## Minimum silicide sheet resistance over a shallow junction

A titanium film of thickness $t$ reacts completely with silicon to form C54 TiSi$_2$. Depths are counted downward from the original silicon surface, and the junction lies at depth $x_j$. The following premises hold throughout:

- All layers are planar and uniform, and the junction stays in place during the reaction.
- Per unit thickness of metal, the reaction consumes a thickness $a$ of silicon and forms a thickness $b$ of silicide.
- The silicide has resistivity $\rho$, independent of its thickness. $R_s$ is the sheet resistance of the silicide alone.
- To limit leakage, silicon of thickness at least $m$ must remain between the silicide bottom and the junction, with $0<m<x_j$.

The task is to find the smallest $R_s$ that these premises permit. The model has a junction depth of 200 nm and these assumed parameters: $m$ = 60 nm, $a$ = 2.3, $b$ = 2.5 and $\rho$ = 1.5 × 10⁻⁵ Ω cm. The numerical results are therefore those of the model.

### A wrong attempt

> **This attempt is wrong.** The junction lies $x_j$ below the original surface, so the margin condition is
>
> $$x_j-0\ \ge\ m. \tag{1}$$
>
> Since 200 nm exceeds 60 nm, the condition is met whatever the metal thickness. The remaining requirement is that the silicide must not cross the junction, $a t\le x_j$. The thickest permitted metal film is $t=x_j/a$, and the silicide thickness is $bt=b x_j/a$. Hence
>
> $$R_s^{\text{wrong}}=\frac{\rho a}{b\,x_j}, \tag{2}$$
>
> which gives 0.690 Ω per square.

### The symptom

The margin $m$ is missing from (2). A stricter leakage requirement reserves more silicon and leaves less for the silicide, so it must raise the smallest attainable resistance. Equation (2) does not respond to it.

Substituting the chosen thickness into the geometry confirms the fault. The silicon left above the junction is

$$x_j-a\,\frac{x_j}{a}=0,$$

whereas the premises require 60 nm.

### The faulty line

The fault is in (1). It measures the margin from the original surface, at depth 0, although the silicon near that surface has been consumed. The margin starts at the silicide bottom, at depth $at$. The correct condition is

$$x_j-at\ \ge\ m. \tag{3}$$

### The mended derivation

The silicide extends from depth $(a-b)t$ to depth $at$; a negative depth lies above the original surface. Its sheet conductance is the integral of the conductivity over this interval:

$$\frac{1}{R_s}=\int_{(a-b)t}^{at}\frac{dz}{\rho}=\frac{bt}{\rho},
\qquad R_s=\frac{\rho}{bt}. \tag{4}$$

Because

$$\frac{dR_s}{dt}=-\frac{\rho}{bt^2}<0,$$

the minimum lies at the largest thickness that (3) permits,

$$t_{\max}=\frac{x_j-m}{a}. \tag{5}$$

Inserting (5) into (4) gives

$$\boxed{R_{s,\min}=\frac{\rho\,a}{b\,(x_j-m)}}. \tag{6}$$

The resistance now rises with $m$ and diverges as $m\to x_j$, where no silicon is available for the reaction. For $m\to0$ it reduces to (2), so the wrong attempt solved the problem without a margin.

How strongly does the required margin raise the smallest attainable sheet resistance? The plot shows (6) and (2) against $m$, with $x_j$ = 200 nm, $a$ = 2.3, $b$ = 2.5 and $\rho$ = 1.5 × 10⁻⁵ Ω cm held fixed. The two curves meet at $m=0$; from there (2) stays flat, while (6) climbs ever more steeply and reaches 0.986 Ω per square at the model's margin of 60 nm.

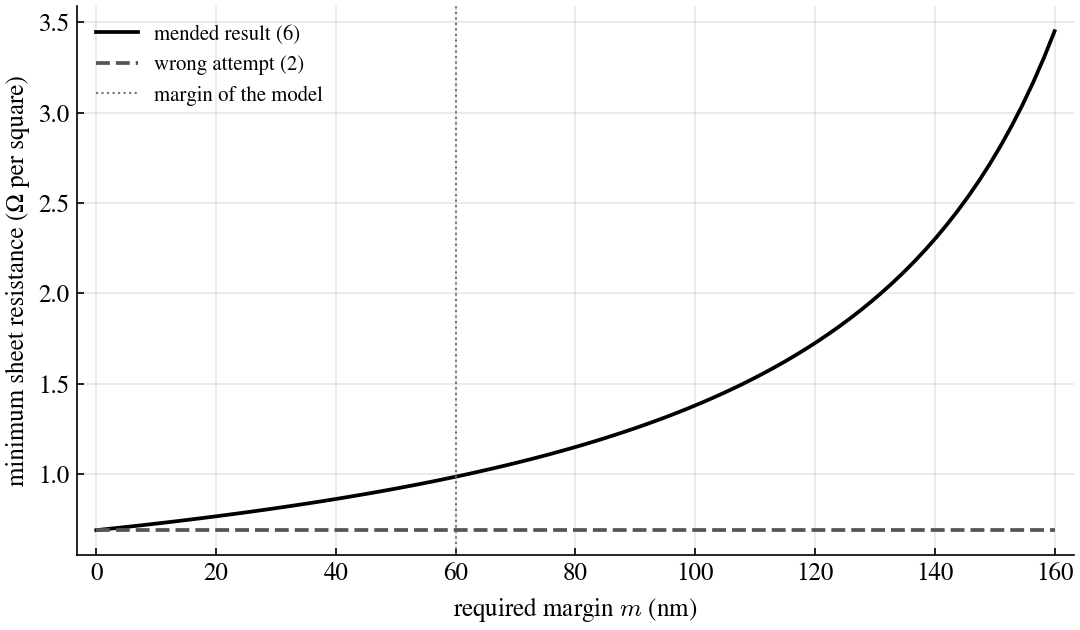

The ratio $a/b$ follows from the reaction Ti + 2 Si → TiSi$_2$. With molar volumes $V$,

$$a=\frac{2V_{\text{Si}}}{V_{\text{Ti}}},\qquad
b=\frac{V_{\text{TiSi}_2}}{V_{\text{Ti}}},\qquad
\frac ab=\frac{2V_{\text{Si}}}{V_{\text{TiSi}_2}}.$$

The molar volume of titanium cancels from (6). It still sets the metal thickness in (5), through $a$.

### The size of the error

| Quantity | Wrong attempt | Mended result |
|---|---:|---:|
| Metal thickness (nm) | 87.0 | 60.9 |
| Silicide thickness (nm) | 217 | 152 |
| Silicon left above the junction (nm) | 0 | 60 |
| Sheet resistance (Ω per square) | 0.690 | 0.986 |

Dividing (2) by (6) gives

$$\frac{R_s^{\text{wrong}}}{R_{s,\min}}=1-\frac{m}{x_j}.$$

The slip therefore understates the minimum resistance by the fraction $m/x_j$, here 30 %. This fraction does not depend on $\rho$, $a$ or $b$. The absolute error is

$$R_{s,\min}-R_s^{\text{wrong}}
=\frac{\rho\,a\,m}{b\,x_j(x_j-m)},$$

or 0.296 Ω per square.

The wrong attempt also prescribes too much metal, by $m/a$ = 26.1 nm. That excess consumes a further thickness $a(m/a)=m$ of silicon, which is the entire leakage margin.